\section*{Optical constants of a bare metal from its principal angle}

\subsection*{Question}

I have ellipsometry readings at a wavelength of 500 nm from a bare, opaque metal film, and I model it on a tungsten film grown by CVD. At the angle of incidence $\phi_p$ the phase difference satisfies $|\Delta|=90^\circ$, and there $\Psi=\psi_p$. My notes say that the refractive index $n$ and the extinction coefficient $k$ then follow from
\begin{equation}
\begin{aligned}
n^2-k^2&=\sin^2\phi_p\left[1+\tan^2\phi_p\cos 4\psi_p\right],\\
2nk&=\sin^2\phi_p\tan^2\phi_p\sin 4\psi_p .
\end{aligned}
\label{result}
\end{equation}
Where do these two equations come from, and what do they rest on? I would trust them more if they came out of two different arguments.

\subsection*{Answer}

Both equations are the real and imaginary parts of one complex equation,
\begin{equation}
\varepsilon=\sin^2\phi_p\left[1+\tan^2\phi_p\,e^{4i\psi_p}\right],
\qquad \varepsilon=(n+ik)^2 .
\label{complex}
\end{equation}
The first derivation matches fields at the surface and inverts the ellipsometric ratio. The second adds up the waves radiated by the polarised metal and reads the answer from a modulus and a phase.

\subsubsection*{Conventions}

Fields vary as $e^{-i\omega t}$, so an absorbing metal has $n>0$, $k>0$ and $\operatorname{Im}\varepsilon>0$. The metal fills $z>0$, and vacuum fills $z<0$. The plane of incidence is the $xz$ plane, and $0<\phi<90^\circ$. I write
\begin{equation}
S=\sin\phi,\qquad C=\cos\phi,\qquad K=\frac{2\pi}{\lambda}=\omega\sqrt{\varepsilon_0\mu_0}.
\end{equation}
In units of $K$, the incident, reflected and transmitted wave vectors are
\begin{equation}
\mathbf u_i=(S,0,C),\qquad \mathbf u_r=(S,0,-C),\qquad \mathbf u_t=(S,0,w).
\end{equation}
The transmitted wave decays into the metal, so $\operatorname{Im}w>0$.

The s amplitude is the component of the electric field along $\hat{\mathbf y}$. The p amplitude is the component along $\hat{\mathbf y}\times\mathbf u$, which gives the unit vectors
\begin{equation}
\hat{\mathbf p}_i=(C,0,-S),\qquad \hat{\mathbf p}_r=(-C,0,-S).
\label{pvectors}
\end{equation}
With these directions the ellipsometric angles are defined by
\begin{equation}
\rho=\frac{r_p}{r_s}=\tan\Psi\,e^{i\Delta},\qquad 0\le\Psi\le 90^\circ .
\end{equation}
At normal incidence $\hat{\mathbf p}_i$ and $\hat{\mathbf p}_r$ are opposite, so $\rho=-1$ there. The time convention $e^{+i\omega t}$ replaces every complex amplitude by its conjugate. It reverses the sign of $\Delta$ and leaves $n$, $k$ and $\Psi$ unchanged, which is why the condition is stated for $|\Delta|$.

\subsection*{Derivation 1: boundary conditions and inversion}

\textbf{Step 1: the wave in the metal.} For a homogeneous, isotropic and nonmagnetic metal, Maxwell's equations give $\mathbf u_t\cdot\mathbf u_t=\varepsilon$, hence
\begin{equation}
w^2=\varepsilon-S^2 .
\label{dispersion}
\end{equation}
The right side has a positive imaginary part. Since $\operatorname{Im}w^2=2\operatorname{Re}w\operatorname{Im}w$ and $\operatorname{Im}w>0$, it follows that $\operatorname{Re}w>0$. Thus $w$ lies in the open first quadrant of the complex plane.

\textbf{Step 2: s polarisation.} The tangential fields $E_y$ and $H_x$ are continuous. Because $H_x$ is proportional to $\partial_zE_y$ with the same factor on both sides, an incident wave of unit amplitude gives
\begin{equation}
1+r_s=t_s,\qquad C(1-r_s)=w\,t_s .
\end{equation}
Elimination of $t_s$ yields
\begin{equation}
r_s=\frac{C-w}{C+w}.
\label{rs}
\end{equation}

\textbf{Step 3: p polarisation.} Now $H_y$ and $E_x$ are continuous, and $E_x$ is proportional to $\varepsilon^{-1}\partial_zH_y$. The magnetic field is proportional to $\mathbf u\times\mathbf E$, and $\mathbf u\times(\hat{\mathbf y}\times\mathbf u)=\hat{\mathbf y}$ for the two unit vectors in vacuum. The ratio of the $H_y$ amplitudes is therefore the ratio $r_p$ defined above. With $t_p$ as the amplitude of $H_y$ in the metal,
\begin{equation}
1+r_p=t_p,\qquad C(1-r_p)=\frac{w}{\varepsilon}\,t_p,
\qquad
r_p=\frac{\varepsilon C-w}{\varepsilon C+w}.
\label{rp}
\end{equation}

\textbf{Step 4: the ratio.} Insert $\varepsilon=w^2+S^2$ and use $S^2+C^2=1$. The numerator and denominator of $r_p$ factorise as
\begin{equation}
\begin{aligned}
\varepsilon C-w&=(w-C)(Cw-S^2),\\
\varepsilon C+w&=(w+C)(Cw+S^2).
\end{aligned}
\end{equation}
Division by $r_s$ cancels the first factors and leaves
\begin{equation}
\rho=\frac{S^2-Cw}{S^2+Cw}.
\label{rhoone}
\end{equation}

\textbf{Step 5: inversion.} Solving for $w$ gives
\begin{equation}
w=\frac{S^2}{C}\,\frac{1-\rho}{1+\rho}=S\tan\phi\,\frac{1-\rho}{1+\rho}.
\label{inverse}
\end{equation}
With $\varepsilon=S^2+w^2$ this becomes
\begin{equation}
\varepsilon=\sin^2\phi\left[1+\tan^2\phi\left(\frac{1-\rho}{1+\rho}\right)^2\right],
\label{general}
\end{equation}
which holds at any angle of incidence in the stated range.

\textbf{Step 6: the principal angle.} At $\phi=\phi_p$ the ratio is imaginary, $\rho=i\sigma\tan\psi_p$ with $\sigma=\pm1$. Multiplying numerator and denominator by $\cos\psi_p$ gives
\begin{equation}
\frac{1-\rho}{1+\rho}
=\frac{\cos\psi_p-i\sigma\sin\psi_p}{\cos\psi_p+i\sigma\sin\psi_p}
=e^{-2i\sigma\psi_p}.
\end{equation}
Equation \eqref{inverse} now reads $w=\sin\phi_p\tan\phi_p\,e^{-2i\sigma\psi_p}$. The condition $\operatorname{Im}w>0$ requires $\sigma=-1$, because $\sin2\psi_p$ cannot be negative. The condition $\operatorname{Re}w>0$ then requires $\cos 2\psi_p>0$, so $0<\psi_p<45^\circ$. The square of the phase factor is $e^{4i\psi_p}$, and \eqref{general} becomes \eqref{complex}. Its real and imaginary parts are \eqref{result}. In the present time convention the phase is $\Delta=-90^\circ$.

\subsection*{Derivation 2: waves radiated by the polarised metal}

This argument uses neither the boundary conditions nor the reflection coefficients of the first one. It treats the metal as a distribution of dipoles in vacuum.

\textbf{Step 1: the radiated field.} Let the field in the metal be $\mathbf T\,e^{iK(Sx+wz)}$ with a constant vector $\mathbf T$ and unknown $w$, where $\operatorname{Im}w>0$. The polarisation is
\begin{equation}
\mathbf P=\varepsilon_0(\varepsilon-1)\,\mathbf T\,e^{iK(Sx+wz)}\quad(z>0),
\qquad \mathbf P=0\quad(z<0).
\end{equation}
The field radiated by $\mathbf P$ satisfies
\begin{equation}
\nabla\times\nabla\times\mathbf E-K^2\mathbf E=\frac{K^2\mathbf P}{\varepsilon_0}.
\end{equation}
Its divergence gives $\nabla\cdot\mathbf E=-\nabla\cdot\mathbf P/\varepsilon_0$. The radiated field can therefore be written as
\begin{equation}
\mathbf E=K^2\mathbf A+\nabla(\nabla\cdot\mathbf A),
\qquad
(\nabla^2+K^2)\mathbf A=-\frac{\mathbf P}{\varepsilon_0}.
\label{potential}
\end{equation}
A thin sheet of polarisation at depth $z'$ sends waves away from itself on both sides. The corresponding outgoing solution for a unit source is
\begin{equation}
g(z-z')=\frac{i}{2KC}\,e^{iKC|z-z'|},
\qquad g''+K^2C^2g=-\delta(z-z').
\end{equation}
Hence $\mathbf A=(\varepsilon-1)\,\mathbf T\,e^{iKSx}J(z)$ with
\begin{equation}
J(z)=\int_0^\infty g(z-z')\,e^{iKwz'}\,dz'.
\end{equation}

\textbf{Step 2: the integral.} For $z>0$ the range splits at $z'=z$, and for $z<0$ it does not. The two results are
\begin{equation}
\begin{aligned}
J(z>0)&=\frac{1}{K^2}\left[\frac{e^{iKwz}}{w^2-C^2}-\frac{e^{iKCz}}{2C(w-C)}\right],\\
J(z<0)&=-\frac{e^{-iKCz}}{2K^2C(w+C)} .
\end{aligned}
\label{J}
\end{equation}
Inside the metal the dipoles thus produce a wave with the metal's own $w$ and a wave that travels as in vacuum. Outside they produce the reflected wave.

\textbf{Step 3: self-consistency.} For $z>0$ the incident and radiated fields must add up to $\mathbf T\,e^{iK(Sx+wz)}$. On a plane wave with vector $K\mathbf u$, the operator in \eqref{potential} turns an amplitude $\mathbf a$ into $K^2[\mathbf a-\mathbf u(\mathbf u\cdot\mathbf a)]$. The terms in $e^{iKwz}$ therefore require
\begin{equation}
\frac{\varepsilon-1}{w^2-C^2}\left[\mathbf T-\mathbf u_t(\mathbf u_t\cdot\mathbf T)\right]=\mathbf T .
\label{selfcon}
\end{equation}
Take the scalar product with $\mathbf u_t$ and use $\mathbf u_t\cdot\mathbf u_t=1+w^2-C^2$. The result is $-(\varepsilon-1)\,\mathbf u_t\cdot\mathbf T=\mathbf u_t\cdot\mathbf T$, or $\varepsilon\,\mathbf u_t\cdot\mathbf T=0$. Since $\varepsilon\ne0$, the wave is transverse, $\mathbf u_t\cdot\mathbf T=0$. Equation \eqref{selfcon} then reduces to $w^2-C^2=\varepsilon-1$, that is, $w^2=\varepsilon-S^2$.

\textbf{Step 4: extinction and reflection.} The terms in $e^{iKCz}$ must cancel the incident wave. Together with the result for $z<0$ this gives
\begin{equation}
\begin{aligned}
\mathbf E_i&=\frac{\varepsilon-1}{2C(w-C)}\left[\mathbf T-\mathbf u_i(\mathbf u_i\cdot\mathbf T)\right],\\
\mathbf E_r&=-\frac{\varepsilon-1}{2C(w+C)}\left[\mathbf T-\mathbf u_r(\mathbf u_r\cdot\mathbf T)\right].
\end{aligned}
\label{extinction}
\end{equation}
The brackets remove the part of $\mathbf T$ along the direction of travel. For s polarisation $\mathbf T$ is along $\hat{\mathbf y}$, both brackets equal $\mathbf T$, and $r_s$ is the ratio of the two prefactors. For p polarisation the same ratio of prefactors appears, multiplied by a ratio of projections. The prefactors cancel in $\rho$:
\begin{equation}
\rho=\frac{\hat{\mathbf p}_r\cdot\mathbf T}{\hat{\mathbf p}_i\cdot\mathbf T}.
\end{equation}
Transversality makes the p-polarised $\mathbf T$ proportional to $(w,0,-S)$. With the unit vectors \eqref{pvectors},
\begin{equation}
\rho=\frac{S^2-Cw}{S^2+Cw}.
\label{rhotwo}
\end{equation}

\textbf{Step 5: modulus and phase of $w$.} Multiply the numerator and denominator of \eqref{rhotwo} by the conjugate of the denominator. The real part is
\begin{equation}
\operatorname{Re}\rho=\frac{S^4-C^2|w|^2}{|S^2+Cw|^2}.
\end{equation}
At the principal angle it vanishes, so
\begin{equation}
|w|=\frac{S^2}{C}=\sin\phi_p\tan\phi_p .
\label{modulus}
\end{equation}
The angle of incidence alone fixes the modulus of $w$. Now write $w=|w|e^{i\theta}$. Since $\operatorname{Im}w^2=\operatorname{Im}\varepsilon>0$ and $\operatorname{Im}w>0$, the phase obeys $0<\theta<90^\circ$. With \eqref{modulus} the common factor $S^2$ cancels from $\rho$, and
\begin{equation}
\tan^2\psi_p=|\rho|^2=\left|\frac{1-e^{i\theta}}{1+e^{i\theta}}\right|^2
=\frac{1-\cos\theta}{1+\cos\theta}=\tan^2\frac{\theta}{2}.
\end{equation}
Both $\psi_p$ and $\theta/2$ lie in the first quadrant, so $\theta=2\psi_p$. The reading of $\Psi$ is half the phase of $w$. Therefore
\begin{equation}
\varepsilon=S^2+w^2=\sin^2\phi_p+\sin^2\phi_p\tan^2\phi_p\,e^{4i\psi_p},
\end{equation}
which is \eqref{complex} again, and its real and imaginary parts are \eqref{result}.

\subsection*{Numbers for the model film}

Take as exercise data $\phi_p=$ 77.3$^\circ$ and $\psi_p=$ 20.0$^\circ$ at 500 nm. They describe a model metal, and the numbers below belong to that model. Equation \eqref{result} gives $n^2-k^2=$ 4.21 and $2nk=$ 18.5. Since $|\varepsilon|=n^2+k^2$,
\begin{equation}
n=\sqrt{\frac{|\varepsilon|+\operatorname{Re}\varepsilon}{2}},\qquad
k=\sqrt{\frac{|\varepsilon|-\operatorname{Re}\varepsilon}{2}},
\end{equation}
and the model film has $n=$ 3.40 and $k=$ 2.71.

The plot below shows $n$ and $k$ from \eqref{result} as functions of $\psi_p$, with $\phi_p$ held at 77.3$^\circ$. As $\psi_p$ increases, $n$ falls and $k$ rises. The model reading at $\psi_p=$ 20.0$^\circ$ lies just below the crossing, so $n$ is still the larger of the two.

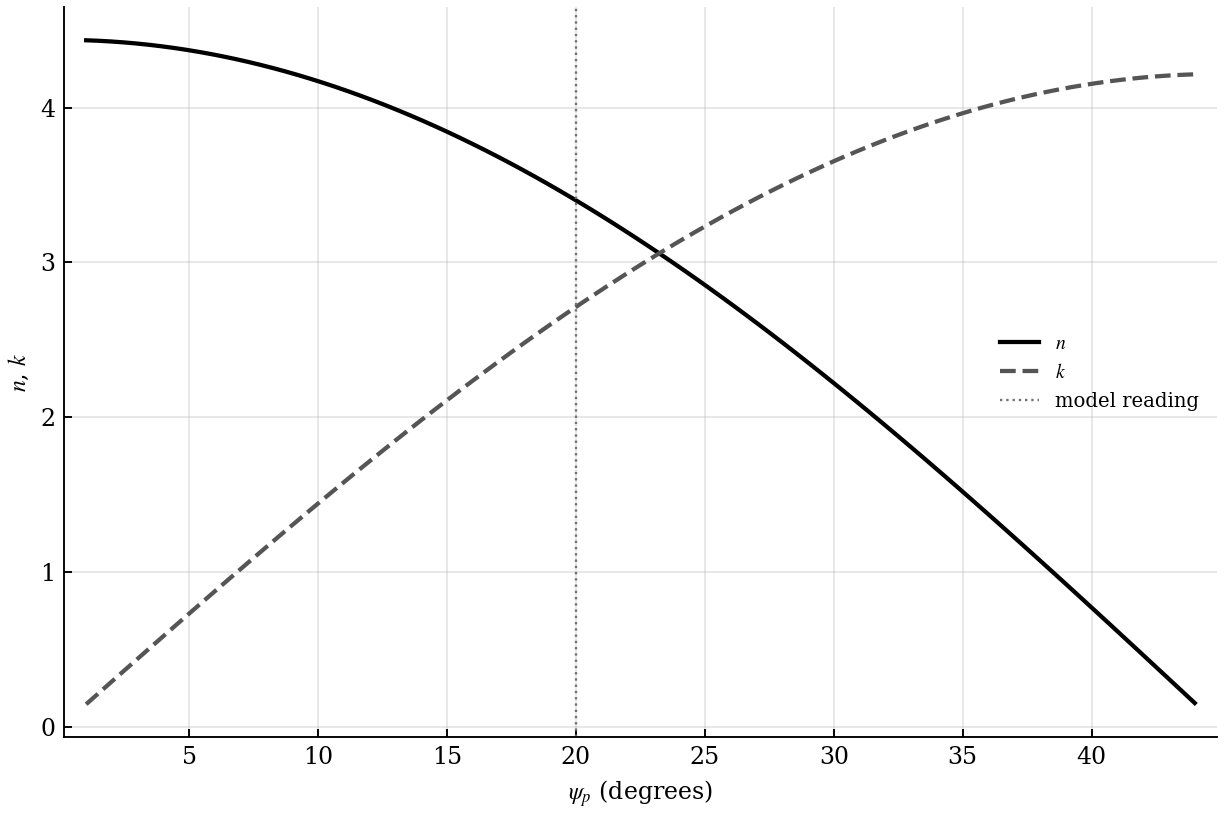

\textbf{Opacity.} A wave that crosses a film of thickness $d$ and returns is multiplied by $e^{2iKwd}$. The modulus of this factor is $e^{-d/\ell}$ with
\begin{equation}
\ell=\frac{\lambda}{4\pi\operatorname{Im}w}
=\frac{\lambda}{4\pi\sin\phi_p\tan\phi_p\sin2\psi_p}.
\end{equation}
The readings give $\ell=$ 14.3 nm. For an assumed thickness of 150 nm the exponent is $d/\ell=$ 10.5. Treating the film as a half-space sets this round-trip factor to zero.

\textbf{Reading errors.} Differentiating \eqref{complex} gives
\begin{equation}
\begin{aligned}
\frac{\partial\varepsilon}{\partial\psi_p}&=4i(\varepsilon-\sin^2\phi_p),\\
\frac{\partial\varepsilon}{\partial\phi_p}&=\sin2\phi_p+2\tan^3\phi_p\,(1+\cos^2\phi_p)\,e^{4i\psi_p}.
\end{aligned}
\end{equation}
To first order the complex index changes by $\delta(n+ik)=\delta\varepsilon/[2(n+ik)]$. Assume an error of $+$0.1$^\circ$ in one reading at a time:
\begin{itemize}
\item The error in $\psi_p$ changes $n$ by −0.0099 and $k$ by 0.011.
\item The error in $\phi_p$ changes $n$ by 0.028 and $k$ by 0.024.
\end{itemize}
For these data the error in $\phi_p$ produces the larger change $|\delta(n+ik)|$.

\subsection*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The light is a monochromatic plane wave incident from vacuum.
\item The metal is a homogeneous, isotropic, nonmagnetic half-space with a flat surface and no layer on it.
\item Its response is linear and local, with one $\varepsilon$ that holds up to the surface and has $\operatorname{Im}\varepsilon>0$.
\item $\phi_p$ and $\psi_p$ are read at the same wavelength and at the same spot.
\end{itemize}

\textbf{Derivation 1} assumes in addition that the tangential electric and magnetic fields are continuous, so the surface carries no separate sheet current. It takes the transverse wave and its dispersion relation from Maxwell's equations inside the metal. In return it gives \eqref{general}, which converts a reading at any angle of incidence.

\textbf{Derivation 2} assumes that the induced polarisation is the sole source of the radiated field and that each sheet of it radiates outgoing waves. The decay $\operatorname{Im}w>0$ makes the integral over depth converge. Continuity at the surface is not imposed, and both transversality and the dispersion relation follow from self-consistency. In return it assigns each reading its own role: $\phi_p$ sets the modulus of $w$, and $\psi_p$ sets its phase.